\section*{Inertial retraction of a dewetting solder film}

A liquid film of uniform thickness $h$ and density $\rho$ initially covers the part $x>0$ of a flat, rigid, inert solid. Its edge retracts towards $+x$ and gathers the liquid it sweeps up into a rim. The liquid ahead of the rim is at rest. All forces, masses and energies are taken per unit length along the straight edge. The contact line is at $X(t)$, gravity $g$ points into the solid, and pressures are measured relative to the ambient gas.

The liquid--gas tension is $\gamma$. The solid--gas and solid--liquid interfacial energies obey Young's law,
\begin{equation}
\gamma_{SV}-\gamma_{SL}=\gamma\cos\theta ,\qquad 0<\theta<\pi ,
\end{equation}
with $\theta$ measured through the liquid. The solid exerts no viscous drag on the liquid unless a drag is introduced explicitly.

\subsection*{Problem 1: The force on the rim}

Find the net horizontal force $F$ on the rim, and the film thickness at which it vanishes.

\textbf{Solution.} Translate the rim by $dX$ at fixed shape. A strip of film surface and a strip of solid--liquid interface, each of width $dX$, disappear, and a strip of bare solid of the same width appears. The interfacial energy changes by
\begin{equation}
dE=-(\gamma+\gamma_{SL}-\gamma_{SV})\,dX=-\gamma(1-\cos\theta)\,dX .
\end{equation}
The capillary force $-dE/dX=\gamma(1-\cos\theta)$ therefore points towards the film.

The film also pushes on the rim. At height $z$ in the flat film the pressure is $\rho g(h-z)$, so the push, directed towards the dry side, is
\begin{equation}
\int_0^h \rho g(h-z)\,dz=\frac{\rho g h^2}{2}.
\end{equation}
The reaction of the flat solid to pressure is vertical and does not contribute. Hence
\begin{equation}
F=\gamma(1-\cos\theta)-\frac{\rho g h^2}{2}.
\label{eq:force}
\end{equation}
Since $1-\cos\theta=2\sin^2(\theta/2)$, this can be written as
\begin{equation}
F=\frac{\rho g}{2}\left(h_c^2-h^2\right),\qquad
h_c=2\sqrt{\frac{\gamma}{\rho g}}\,\sin\frac{\theta}{2}.
\label{eq:hc}
\end{equation}
The force vanishes at $h=h_c$ and drives retraction when $h<h_c$.

\subsection*{Problem 2: Motion of a rim that gains mass}

Let the rim be narrow, in the sense that its width grows much more slowly than the contact line moves. The line, the centre of mass and the front of the rim then share one speed $v=\dot X$. The rim starts from rest at $X=0$ with mass $\rho h a$, where $a>0$ is a length. Find $v(t)$ for $F>0$.

\textbf{Solution.} With $Y=a+X$, the rim mass is $m=\rho hY$. The collected liquid was at rest and brings in no horizontal momentum, so
\begin{equation}
\frac{d}{dt}\left(\rho hY\dot Y\right)=F .
\end{equation}
Define $V^2=F/(\rho h)$. One integration gives $Y\dot Y=V^2t$, and a second gives
\begin{equation}
Y=\sqrt{a^2+V^2t^2},\qquad
v=\frac{V^2t}{\sqrt{a^2+V^2t^2}} .
\end{equation}
As $t\to\infty$, $v\to V$. With (\ref{eq:force}), the steady retraction speed is
\begin{equation}
V=\left[\frac{\gamma(1-\cos\theta)-\rho g h^2/2}{\rho h}\right]^{1/2}.
\label{eq:speed}
\end{equation}
A positive numerator is needed for retraction. The narrow rim and the absence of wall drag are separate premises.

\subsection*{Problem 3: Energy and drag}

Set $g=0$ and neglect the growth of the rim's own interfacial energy. What fraction of the released interfacial energy becomes kinetic energy of translation? How does a constant wall drag $D$, with $0<D<F$, change the steady speed?

\textbf{Solution.} For $g=0$ the energy is released at the rate $\gamma(1-\cos\theta)V=\rho hV^3$. The translational kinetic energy grows at the rate
\begin{equation}
\frac{1}{2}\frac{dm}{dt}V^2=\frac{1}{2}\rho hV^3 ,
\end{equation}
which is half of the release. The other half goes into internal motion and heat, because liquid at rest is captured by a moving rim. Equation (\ref{eq:speed}) thus assumes zero wall drag, but not zero dissipation inside the liquid. Assigning all the released energy to translation would give $\sqrt2\,V$ and violate the momentum balance.

With drag, the steady momentum balance is $\rho hv^2=F-D$, so
\begin{equation}
v=\sqrt{\frac{F-D}{\rho h}}<V .
\end{equation}
Within this model, $V$ is an upper bound on the steady speed of a narrow rim subject to a retarding drag.

\subsection*{Problem 4: The width of the rim}

Let the rim extend from $X$ to $X+w$ and contain all the liquid that initially lay between $0$ and $X+w$. Find (a) $dw/dX$ for a compact rim whose cross-section keeps its shape and has area $kw^2$, and (b) the line speed when gravity has flattened the rim to a uniform thickness $H>h$.

\textbf{Solution.} (a) Conservation of volume reads $kw^2=h(X+w)$. Its positive root and the derivative of that root are
\begin{equation}
w=\frac{h+\sqrt{h^2+4khX}}{2k},\qquad
\frac{dw}{dX}=\frac{h}{\sqrt{h^2+4khX}} .
\label{eq:width}
\end{equation}
The front moves at $(1+dw/dX)$ times the line speed. The rim is narrow in the sense of Problem 2 when $dw/dX\ll1$, which holds for $X\gg h/(4k)$.

(b) Conservation of volume now reads $Hw=h(X+w)$, so $\dot w=hv/(H-h)$. All the rim liquid moves at the constant speed $v$, and the momentum balance becomes
\begin{equation}
\rho H\dot w\,v=\frac{\rho hH}{H-h}\,v^2=F,
\qquad v=V\sqrt{1-\frac hH}.
\end{equation}
To find $H$, consider the part of the rim between the contact line and a section through its flat portion. This part has constant mass and velocity, so the force on it is zero. Problem 1, with $H$ in place of $h$, then gives $H=h_c$. For a flattened rim the line speed therefore approaches (\ref{eq:speed}) when $h\ll h_c$; the condition $h<h_c$ alone does not suffice.

\subsection*{Problem 5: A tin film on oxidised copper}

Apply the result to a model molten Sn film of thickness 10 $\mu$m on oxidised copper. The assumed parameters are $\gamma=$ 0.5 N/m, $\rho=$ 7000 kg/m$^3$ and $\theta=$ 120$^\circ$. Take $g=$ 9.81 m/s$^2$. Find the retraction speed, and check the narrow-rim premise after a retraction of 5 mm for a compact rim with assumed shape factor $k=$ 0.6.

\textbf{Solution.} The capillary force is 0.750 N/m. The opposing pressure force is 3.43 × 10⁻⁶ N/m, a fraction 4.58 × 10⁻⁶ of the capillary force. From (\ref{eq:hc}), $h_c=$ 4.67 mm, so $h<h_c$ and the film retracts. Equation (\ref{eq:speed}) gives
\begin{equation}
V=\left[\frac{\gamma(1-\cos\theta)-\rho g h^2/2}{\rho h}\right]^{1/2},
\end{equation}
with the value 3.27 m/s. At this speed the line covers 5 mm in 1.53 ms.

At that distance, (\ref{eq:width}) gives a rim width of 0.297 mm and a mean rim thickness $kw$ of 0.178 mm. This thickness is less than a tenth of $h_c$, so the rim is far thinner than the flattened rim of Problem 4(b), and the compact form is used. The front outruns the contact line by 2.89 percent, which is less than 5 percent and supports the narrow-rim premise.

The speed belongs to the model with the assumed parameters and zero wall drag. By Problem 3, a retarding drag lowers it.

The film thickness $h$ is varied in the plot of the steady line speed for a narrow rim and for the flattened rim of Problem 4(b), with $\gamma=$ 0.5 N/m, $\rho=$ 7000 kg/m$^3$, $\theta=$ 120$^\circ$, $g=$ 9.81 m/s$^2$ and zero wall drag held fixed. The two speeds nearly coincide for thin films. They separate as $h$ approaches $h_c=$ 4.67 mm, where both fall steeply and the flattened rim is the slower one.

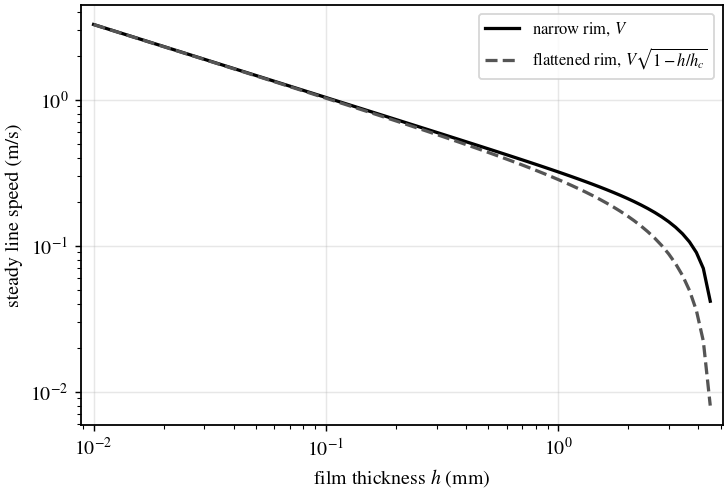

